\section*{Appendix A. Hidden SO(3) symmetry of the $t_{2g}$ shell and the Kanamori interaction}

\subsection*{Problem}

Consider a model of one molybdenum site of SrMoO$_3$. The formal charges Sr$^{2+}$ and O$^{2-}$ leave Mo$^{4+}$ with two $4d$ electrons. The site is taken to have octahedral symmetry $O_h$, with the ligands on the Cartesian axes, and its electrons are confined to the three $t_{2g}$ orbitals
\begin{equation}
\phi_i(\mathbf r)=\sqrt{\frac{15}{4\pi}}\,R(r)\,f_i(\mathbf u),\qquad
f_x=u_yu_z,\quad f_y=u_zu_x,\quad f_z=u_xu_y .
\label{eq:orb}
\end{equation}
Here $\mathbf u=\mathbf r/r$, and the real, normalised radial function $R$ is common to the three orbitals. The model contains no $e_g$ orbitals, no hopping to other sites and no spin--orbit coupling. Two electrons interact through a spin-independent, rotationally invariant potential, symmetric in the two positions, whose expansion in Legendre polynomials defines the Slater integrals $F^\lambda$:
\begin{equation}
\begin{aligned}
v(\mathbf r,\mathbf r')&=\sum_{\lambda}v_\lambda(r,r')\,P_\lambda(\mathbf u\cdot\mathbf u'),\\
F^\lambda&=\int_0^\infty\!\!\int_0^\infty R(r)^2R(r')^2\,v_\lambda(r,r')\,r^2r'^2\,dr\,dr' .
\end{aligned}
\label{eq:pot}
\end{equation}
For a screened interaction of this form, assume $F^0=3.0$~eV, $F^2=6.0$~eV and $F^4=4.0$~eV. All numerical results below belong to this model and are not data on the compound. Angular momenta are in units of $\hbar$, and the one-electron $t_{2g}$ level is the zero of energy.

\begin{enumerate}
\item[(a)] Find the independent interaction integrals of the shell and express them through the Racah parameters.
\item[(b)] Write the interaction in terms of the electron number $N$, the total spin $\mathbf S$ and a suitable orbital vector $\mathbf L$, and identify its symmetry.
\item[(c)] Find the terms of $t_{2g}^N$, their cubic labels and their energies. Give the excitation energies of the $d^2$ site.
\item[(d)] With $E_0(N)$ the lowest energy of $N$ electrons, find the atomic gap
\begin{equation}
\Delta(N)=E_0(N+1)+E_0(N-1)-2E_0(N)
\label{eq:gapdef}
\end{equation}
for $N=1,\dots,5$, and evaluate it for $N=2$ and $N=3$.
\item[(e)] Raise the repulsion within each orbital by an assumed amount $\eta=0.10$~eV, keeping the other integrals fixed. Find the level splittings and the gaps for $N=2$ and $N=3$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The interaction integrals}

Define
\begin{equation}
(ij|kl)=\iint \phi_i(\mathbf r)\phi_j(\mathbf r)\,v(\mathbf r,\mathbf r')\,\phi_k(\mathbf r')\phi_l(\mathbf r')\,d^3r\,d^3r' .
\end{equation}
The twofold rotation about the axis $i$ leaves $\phi_i$ unchanged and reverses the sign of the other two orbitals. An integral therefore vanishes unless the numbers of indices equal to $x$, $y$ and $z$ have the same parity. These numbers add up to four, so they must be even. Permutations of the axes and the reality of the orbitals then leave three parameters,
\begin{equation}
U=(ii|ii),\qquad U'=(ii|jj),\qquad J=(ij|ji)=(ij|ij),\qquad i\ne j .
\end{equation}
With $D=U-U'-2J$, all the integrals are contained in
\begin{equation}
(ij|kl)=U'\delta_{ij}\delta_{kl}+J\,(\delta_{il}\delta_{jk}+\delta_{ik}\delta_{jl})+D\,\delta_{ij}\delta_{jk}\delta_{kl}.
\label{eq:tensor}
\end{equation}

To evaluate the parameters, put $\rho_{ij}=15f_if_j$ and let angle brackets denote the average over the unit sphere. Each $\rho_{ij}$ is an even polynomial of degree four, so the orders that contribute to Eq.~\eqref{eq:pot} are $\lambda=0,2,4$. The explicit forms of $P_0$, $P_2$ and $P_4$ give
\begin{equation}
(ij|kl)=m_0F^0+\frac{3m_2-m_0}{2}\,F^2+\frac{35m_4-30m_2+3m_0}{8}\,F^4,
\label{eq:moments}
\end{equation}
where $m_p=\langle\langle\rho_{ij}(\mathbf u)\rho_{kl}(\mathbf u')(\mathbf u\cdot\mathbf u')^p\rangle\rangle$ is averaged over both directions. The multinomial expansion of $(\mathbf u\cdot\mathbf u')^p$ reduces each moment to products of the averages
\begin{equation}
\langle u_x^{2a}u_y^{2b}u_z^{2c}\rangle=\frac{(2a-1)!!\,(2b-1)!!\,(2c-1)!!}{(2a+2b+2c+1)!!},\qquad (-1)!!=1,
\end{equation}
while monomials with an odd exponent average to zero. For $\rho_{zz}=15u_x^2u_y^2$ one obtains $\langle\rho_{zz}\rangle=1$ and
\begin{equation}
\begin{aligned}
\langle\rho_{zz}\,(u_x^2,\,u_y^2,\,u_z^2)\rangle&=\tfrac17\,(3,3,1),\\
\langle\rho_{zz}\,(u_x^4,\,u_y^4,\,u_z^4)\rangle&=\tfrac1{21}\,(5,5,1),\\
\langle\rho_{zz}\,(u_y^2u_z^2,\,u_z^2u_x^2,\,u_x^2u_y^2)\rangle&=\tfrac1{21}\,(1,1,3).
\end{aligned}
\end{equation}
The monomials in the last line carry the multinomial coefficient 6, and the averages with $\rho_{xx}$ follow by permuting the axes. With the weight $\rho_{xy}=15u_xu_yu_z^2$, the average of $u_xu_y$ is $1/7$, with coefficient 2. The averages of $u_x^3u_y$, $u_xu_y^3$ and $u_xu_yu_z^2$ are each $1/21$, with coefficients 4, 4 and 12. Summing the products gives
\begin{equation}
\begin{aligned}
U:&\quad m_0=1,&\quad m_2&=\tfrac{19}{49},&\quad m_4&=\tfrac{51+6\cdot 11}{21^2}=\tfrac{13}{49},\\
U':&\quad m_0=1,&\quad m_2&=\tfrac{15}{49},&\quad m_4&=\tfrac{35+6\cdot 7}{21^2}=\tfrac{11}{63},\\
J:&\quad m_0=0,&\quad m_2&=\tfrac{2}{49},&\quad m_4&=\tfrac{4+4+12}{21^2}=\tfrac{20}{441}.
\end{aligned}
\end{equation}

The Racah parameters are defined by
\begin{equation}
\begin{aligned}
A&=F^0-\tfrac19F^4=2.5556\ \mathrm{eV},\\
B&=\tfrac1{49}F^2-\tfrac5{441}F^4=0.0771\ \mathrm{eV},\\
C&=\tfrac5{63}F^4=0.3175\ \mathrm{eV}.
\end{aligned}
\end{equation}
Inserting the moments in Eq.~\eqref{eq:moments} yields
\begin{equation}
\begin{aligned}
U&=F^0+\tfrac4{49}F^2+\tfrac{36}{441}F^4=A+4B+3C=3.816\ \mathrm{eV},\\
U'&=F^0-\tfrac2{49}F^2-\tfrac4{441}F^4=A-2B+C=2.719\ \mathrm{eV},\\
J&=\tfrac3{49}F^2+\tfrac{20}{441}F^4=3B+C=0.549\ \mathrm{eV}.
\end{aligned}
\label{eq:UJ}
\end{equation}
Hence $U'=U-2J$, or $D=0$, for any values of the Slater integrals. This relation expresses the rotational invariance of $R$ and $v$. A rotation by $\pi/4$ about $z$ turns $\phi_x$ into $(\phi_x+\phi_y)/\sqrt2$, whose self-repulsion $(U+U'+2J)/2$ must therefore equal $U$.

\subsubsection*{(b) The Hamiltonian and its symmetry}

Let $d^\dagger_{i\sigma}$ create an electron of spin $\sigma$ in $\phi_i$, and put $n_{i\sigma}=d^\dagger_{i\sigma}d_{i\sigma}$ and $n_i=n_{i\uparrow}+n_{i\downarrow}$. The interaction is
\begin{equation}
H=\frac12\sum_{ijkl}\sum_{\sigma\sigma'}(ij|kl)\,d^\dagger_{i\sigma}d^\dagger_{k\sigma'}d_{l\sigma'}d_{j\sigma}.
\end{equation}
Separating equal from unequal orbital indices gives the Kanamori form,
\begin{equation}
\begin{aligned}
H={}&U\sum_i n_{i\uparrow}n_{i\downarrow}+U'\sum_{i<j}n_in_j-J\sum_{i<j,\,\sigma}n_{i\sigma}n_{j\sigma}\\
&-J\sum_{i\ne j}d^\dagger_{i\uparrow}d_{i\downarrow}d^\dagger_{j\downarrow}d_{j\uparrow}
+J\sum_{i\ne j}d^\dagger_{i\uparrow}d^\dagger_{i\downarrow}d_{j\downarrow}d_{j\uparrow}.
\end{aligned}
\label{eq:kanamori}
\end{equation}
Keeping instead the unrestricted sums of Eq.~\eqref{eq:tensor} gives the same operator as
\begin{equation}
H=\frac{U'}{2}N(N-1)+\frac J2\,(X+Y)+D\,N_d ,
\label{eq:HXY}
\end{equation}
where $N_d=\sum_in_{i\uparrow}n_{i\downarrow}$ counts the doubly occupied orbitals and
\begin{equation}
X=\sum_{ij\sigma\sigma'}d^\dagger_{i\sigma}d^\dagger_{j\sigma'}d_{i\sigma'}d_{j\sigma},\qquad
Y=\sum_{ij\sigma\sigma'}d^\dagger_{i\sigma}d^\dagger_{i\sigma'}d_{j\sigma'}d_{j\sigma}.
\end{equation}

Introduce the Pauli matrices $\tau_m$, the matrices $(\ell_m)_{ij}=-\mathrm i\,\epsilon_{mij}$ of angular momentum one, and the operators
\begin{equation}
S_m=\frac12\sum_{i\sigma\sigma'}d^\dagger_{i\sigma}(\tau_m)_{\sigma\sigma'}d_{i\sigma'},\qquad
L_m=\sum_{ij\sigma}d^\dagger_{i\sigma}(\ell_m)_{ij}d_{j\sigma}.
\end{equation}
The matrices obey
\begin{equation}
\begin{aligned}
\sum_m(\tau_m)_{\alpha\beta}(\tau_m)_{\mu\nu}&=2\delta_{\alpha\nu}\delta_{\beta\mu}-\delta_{\alpha\beta}\delta_{\mu\nu},\\
\sum_m(\ell_m)_{ij}(\ell_m)_{kl}&=\delta_{il}\delta_{jk}-\delta_{ik}\delta_{jl}.
\end{aligned}
\end{equation}
When $\mathbf S^2$ and $\mathbf L^2$ are brought to normal order, these identities fix the two-electron parts, and the one-electron parts are $3N/4$ and $2N$:
\begin{equation}
\mathbf S^2=\tfrac34N-\tfrac14N(N-1)-\tfrac12X,\qquad
\mathbf L^2=2N+X-Y .
\end{equation}
Solving for $X$ and $Y$ gives
\begin{equation}
\tfrac12(X+Y)=-\tfrac12N(N-1)-2\mathbf S^2-\tfrac12\mathbf L^2+\tfrac52N .
\end{equation}
With $D=0$ and $U'-J=U-3J$, Eq.~\eqref{eq:HXY} becomes
\begin{equation}
H=(U-3J)\,\frac{N(N-1)}{2}-2J\,\mathbf S^2-\frac J2\,\mathbf L^2+\frac52\,JN .
\label{eq:main}
\end{equation}
Every term commutes with $\mathbf L$. Under the premises of Eqs.~\eqref{eq:orb} and \eqref{eq:pot}, $H$ is therefore invariant under the group SO(3) of real rotations of the three orbitals into one another, although the site is cubic.

This group differs from the group of spatial rotations. The $z$ component of the physical angular momentum $-\mathrm i\,\mathbf r\times\nabla$ sends $f_x$ to $-\mathrm if_y$ and $f_y$ to $\mathrm if_x$, but it sends $f_z$ to $-\mathrm i(u_x^2-u_y^2)$, which lies outside the shell. Its projection on the shell is thus $-\ell_z$. By cyclic permutation of the axes, the projected physical orbital angular momentum is $-\mathbf L$.

\subsubsection*{(c) Terms and excitation energies}

Each electron carries $\ell=1$ and spin $1/2$, so the allowed pairs $(L,S)$ are those of $p^N$. For $N=2$, the antisymmetric orbital state $L=1$ is a spin triplet, and the symmetric states $L=0,2$ are singlets. For $N=3$, the single determinant with $M_S=3/2$ belongs to ${}^4S$. The nine determinants with $M_S=1/2$ have $M_L=2,1,0,-1,-2$ with multiplicities $1,2,3,2,1$, so removing the quartet leaves ${}^2D$ and ${}^2P$. Counting holes shows that $N$ and $6-N$ electrons have the same terms.

A proper cubic rotation $g$ is a signed permutation of the coordinates. Since $f_i=u_xu_yu_z/u_i$, it acts on the orbitals through the matrix $\chi(g)\,g$. Here $\chi(g)=\pm1$ is the sign acquired by $u_xu_yu_z$, which is the character of $A_2$. An $N$-electron multiplet therefore transforms as angular momentum $L$, restricted to the cubic group and multiplied by $\chi^N$. For even $N$ this gives $S\to A_1$, $P\to T_1$ and $D\to E+T_2$, where $S$, $P$ and $D$ are term letters. For odd $N$ it gives $S\to A_2$, $P\to T_2$ and $D\to E+T_1$. All states are even under inversion, and the subscript $g$ is omitted from the term labels.

The energies follow from Eq.~\eqref{eq:main} with $\mathbf S^2=S(S+1)$ and $\mathbf L^2=L(L+1)$:
\begin{center}
\begin{tabular}{cllclr}
\hline
$N$ & $p^N$ term & Cubic terms & States & Energy & Value (eV)\\
\hline
0 & ${}^1S$ & ${}^1A_1$ & 1 & $0$ & 0\\
1 & ${}^2P$ & ${}^2T_2$ & 6 & $0$ & 0\\
2 & ${}^3P$ & ${}^3T_1$ & 9 & $U-3J$ & 2.170\\
2 & ${}^1D$ & ${}^1E+{}^1T_2$ & 5 & $U-J$ & 3.268\\
2 & ${}^1S$ & ${}^1A_1$ & 1 & $U+2J$ & 4.914\\
3 & ${}^4S$ & ${}^4A_2$ & 4 & $3U-9J$ & 6.510\\
3 & ${}^2D$ & ${}^2E+{}^2T_1$ & 10 & $3U-6J$ & 8.156\\
3 & ${}^2P$ & ${}^2T_2$ & 6 & $3U-4J$ & 9.254\\
4 & ${}^3P$ & ${}^3T_1$ & 9 & $6U-13J$ & 15.764\\
4 & ${}^1D$ & ${}^1E+{}^1T_2$ & 5 & $6U-11J$ & 16.862\\
4 & ${}^1S$ & ${}^1A_1$ & 1 & $6U-8J$ & 18.508\\
5 & ${}^2P$ & ${}^2T_2$ & 6 & $10U-20J$ & 27.188\\
6 & ${}^1S$ & ${}^1A_1$ & 1 & $15U-30J$ & 40.782\\
\hline
\end{tabular}
\end{center}
The terms ${}^1E$ and ${}^1T_2$ belong to inequivalent cubic representations, and they are degenerate because together they form one $L=2$ multiplet of the hidden group. The same holds for ${}^2E$ and ${}^2T_1$ at $N=3$.

Since $J>0$, the $d^2$ site has the ninefold ground term ${}^3T_1$, with $S=L=1$. Its excitation energies are
\begin{equation}
\begin{aligned}
E({}^1E,{}^1T_2)-E({}^3T_1)&=2J=6B+2C=1.098\ \mathrm{eV},\\
E({}^1A_1)-E({}^3T_1)&=5J=15B+5C=2.744\ \mathrm{eV}.
\end{aligned}
\end{equation}
Both are independent of $F^0$, and their ratio is $5/2$.

\subsubsection*{(d) The atomic gap}

For $J>0$ the lowest entries of the table at each $N$ are summarised by
\begin{equation}
E_0(N)=(U-3J)\,\frac{N(N-1)}{2}+5J\max(N-3,\,0).
\end{equation}
The second difference of the first term is $U-3J$ at every $N$. That of the second term is $5J$ at $N=3$ and zero elsewhere. Equation~\eqref{eq:gapdef} thus gives
\begin{equation}
\Delta(N)=
\begin{cases}
U-3J=A-5B, & N=1,2,4,5,\\
U+2J=A+10B+5C, & N=3 .
\end{cases}
\end{equation}
A shift of the one-electron level adds a term linear in $N$ to $E_0$ and leaves the gap unchanged. Numerically,
\begin{equation}
\begin{aligned}
\Delta(2)&=6.510\ \mathrm{eV}+0\ \mathrm{eV}-2\times2.170\ \mathrm{eV}=2.170\ \mathrm{eV},\\
\Delta(3)&=15.764\ \mathrm{eV}+2.170\ \mathrm{eV}-2\times6.510\ \mathrm{eV}=4.914\ \mathrm{eV}.
\end{aligned}
\end{equation}
The transfer $d^2+d^2\to d^1+d^3$ between two uncoupled sites of the model therefore costs at least 2.170~eV. With the same integrals, the gap of the half-filled shell is 2.26 times as large.

The exchange integral $J$ is varied in the figure, which shows the atomic gaps at fixed $U=3.816$~eV with $U'=U-2J$. All gaps equal $U$ at $J=0$; as $J$ grows, the gap of the half-filled shell widens as $U+2J$, while that for $N=1,2,4,5$ narrows as $U-3J$. The vertical line marks the value $J=0.549$~eV given by the assumed Slater integrals.

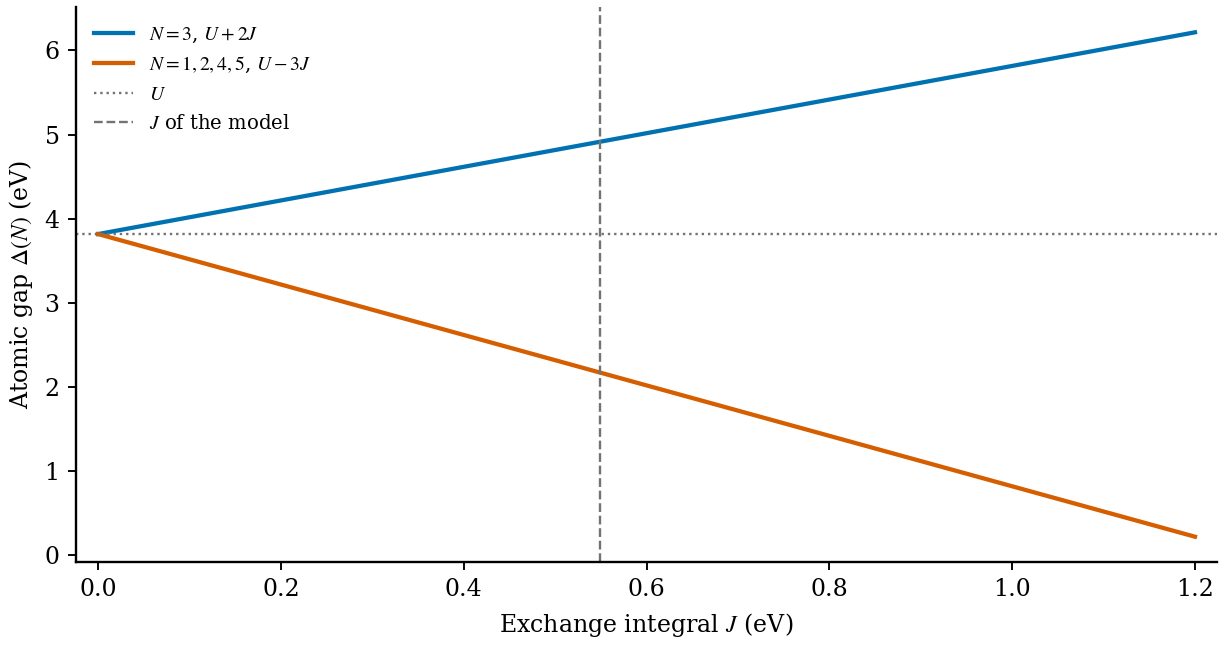

\subsubsection*{(e) Breaking the hidden symmetry}

Replacing $U$ by $U+\eta$ in Eq.~\eqref{eq:kanamori} preserves the cubic symmetry and sets $D=\eta$. By Eq.~\eqref{eq:HXY}, the operator $\eta N_d$ is added to Eq.~\eqref{eq:main}.

For $N=2$, the three states with a doubly occupied orbital are permuted by the cubic rotations and span ${}^1A_1+{}^1E$. These terms rise by $\eta$, while ${}^3T_1$ and ${}^1T_2$ have $N_d=0$ and stay fixed. Measured from ${}^3T_1$, the levels are
\begin{equation}
\begin{aligned}
{}^1T_2:&\quad 2J=1.098\ \mathrm{eV},\\
{}^1E:&\quad 2J+\eta=1.198\ \mathrm{eV},\\
{}^1A_1:&\quad 5J+\eta=2.844\ \mathrm{eV}.
\end{aligned}
\end{equation}

For $N=3$, the eight states with one electron in each orbital are invariant under the three twofold rotations of the orbitals about the axes. Neither $T_1$ nor $T_2$ contains such a vector, so these states form ${}^4A_2+{}^2E$. The other twelve states have $N_d=1$ and form ${}^2T_1+{}^2T_2$. Both $L=2$ multiplets therefore split by the same amount,
\begin{equation}
E({}^1E)-E({}^1T_2)=E({}^2T_1)-E({}^2E)=D=0.10\ \mathrm{eV}.
\end{equation}

The ground terms for $N=1,2,3$ have $N_d=0$, and for $\eta>0$ no level moves down, so $\Delta(2)$ remains 2.170~eV. Every state with $N=4$ has $N_d\ge1$, and its ground term ${}^3T_1$ has $N_d=1$. Hence $E_0(4)$ rises by $\eta$, and with $U$ and $J$ from Eq.~\eqref{eq:UJ} the gap at half filling becomes $\Delta(3)=U+2J+\eta=5.014$~eV.